## Ion impact energy below a diverging field: a wrong attempt and its repair

The attempt below is **wrong**: it quotes the ion energy at the end of the plasma expansion as the impact energy on the wafer.

An argon plasma with electron temperature $T_e$ = 4 eV (in energy units) expands from a throat field $B_0$ = 0.09 T to a wafer where the field is $B_w$ = 0.01 T. We take the flow to be steady, quasineutral and free of ionisation. Cold, collisionless, singly charged ions of mass $m_i$ = 39.95 amu fill a flux tube of area proportional to $1/B$. Their speed is $u=Mc_s$, with $c_s=\sqrt{T_e/m_i}$. At the throat $M=1$, the density is $n_0$ and the potential is $\phi=0$. The electrons are Maxwellian and isothermal, with $n=n_0\exp(e\phi/T_e)$. The wafer is normal to the field, floats electrically, absorbs all incident particles and emits none.

### The wrong attempt

Conservation of ion flux and energy gives

$$\frac{nM}{B}=\frac{n_0}{B_0},\qquad \frac{T_e}{2}(M^2-1)=-e\phi. \tag{1}$$

Since $-e\phi/T_e=\ln(n_0/n)$,

$$\frac{M^2-1}{2}=\ln\frac{MB_0}{B}. \tag{2}$$

At $B=B_w$ the accelerating, supersonic root is $M_w$ = 2.72. The attempt concludes

$$E_{\rm impact}=\tfrac12T_eM_w^2\qquad\text{(wrong)}, \tag{3}$$

which is 14.8 eV.

### The symptom

Equation (3) puts the wafer at the potential of the adjacent plasma, of density $n_w$. Electrons then meet no barrier, and their flux is $\Gamma_e=n_w\sqrt{T_e/2\pi m_e}$, against an ion flux $\Gamma_i=n_wM_wc_s$. Thus

$$\frac{\Gamma_e}{\Gamma_i}=\frac{\exp\Lambda}{M_w},\qquad \Lambda=\frac12\ln\frac{m_i}{2\pi m_e}.$$

With $\Lambda$ = 4.68, this ratio is 39.6. A floating wafer in steady state requires a ratio of 1.

### The faulty line

The fault is in (3). Equation (2) rests on quasineutrality and therefore ends at the sheath edge. The wafer charges negatively, and the sheath that holds back the electrons accelerates the ions further.

### The mended derivation

Take the sheath to be collisionless and thin, so that the tube area is constant across it and the ion flux remains $\Gamma_i$. The entering ions satisfy the Bohm criterion, since $M_w>1$. For a sheath drop $V_s>0$, electrons reach the wafer if their normal velocity exceeds $v_c=\sqrt{2eV_s/m_e}$:

$$\Gamma_e=n_w\sqrt{\frac{m_e}{2\pi T_e}}\int_{v_c}^{\infty}v\exp\left(-\frac{m_ev^2}{2T_e}\right)dv=n_w\sqrt{\frac{T_e}{2\pi m_e}}\exp\left(-\frac{eV_s}{T_e}\right).$$

Setting $\Gamma_e=\Gamma_i$ gives

$$eV_s=T_e(\Lambda-\ln M_w), \tag{4}$$

which is positive for $M_w<\exp\Lambda$, as here. Each ion gains this energy in the sheath, so

$$E_{\rm impact}=\tfrac12T_eM_w^2+eV_s=T_e\left(\frac12+\ln\frac{B_0}{B_w}+\Lambda\right). \tag{5}$$

The last form uses (2): the term $T_e\ln M_w$ gained in the expansion cancels the same term subtracted in (4).

### The size of the error

| Contribution | Energy (eV) |
|---|---|
| Kinetic energy at the throat | 2.0 |
| Gain in the expansion | 12.8 |
| Gain in the sheath | 14.7 |
| Impact energy, from (5) | 29.5 |

The wrong answer, 14.8 eV, contains the first two contributions. It misses a sheath drop of 14.7 V and falls short of the model's impact energy by 49.9 %, about half.

The plot below shows the impact energy (5), the wrong answer (3) and their difference, the sheath gain (4), against $B_w$ for argon at fixed $T_e$ = 4 eV and $B_0$ = 0.09 T. As $B_w$ falls, the ions gain more energy in the expansion, while the sheath gain decreases only slowly, through $\ln M_w$. The wrong answer therefore misses most of the impact energy when $B_w$ is close to $B_0$, about half at $B_w$ = 0.01 T, and a smaller but still large share at weaker fields.

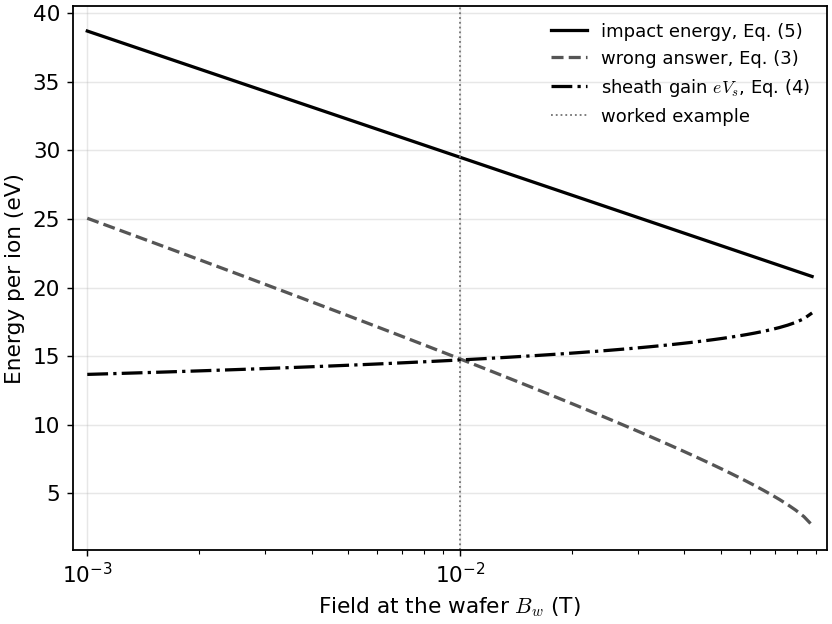

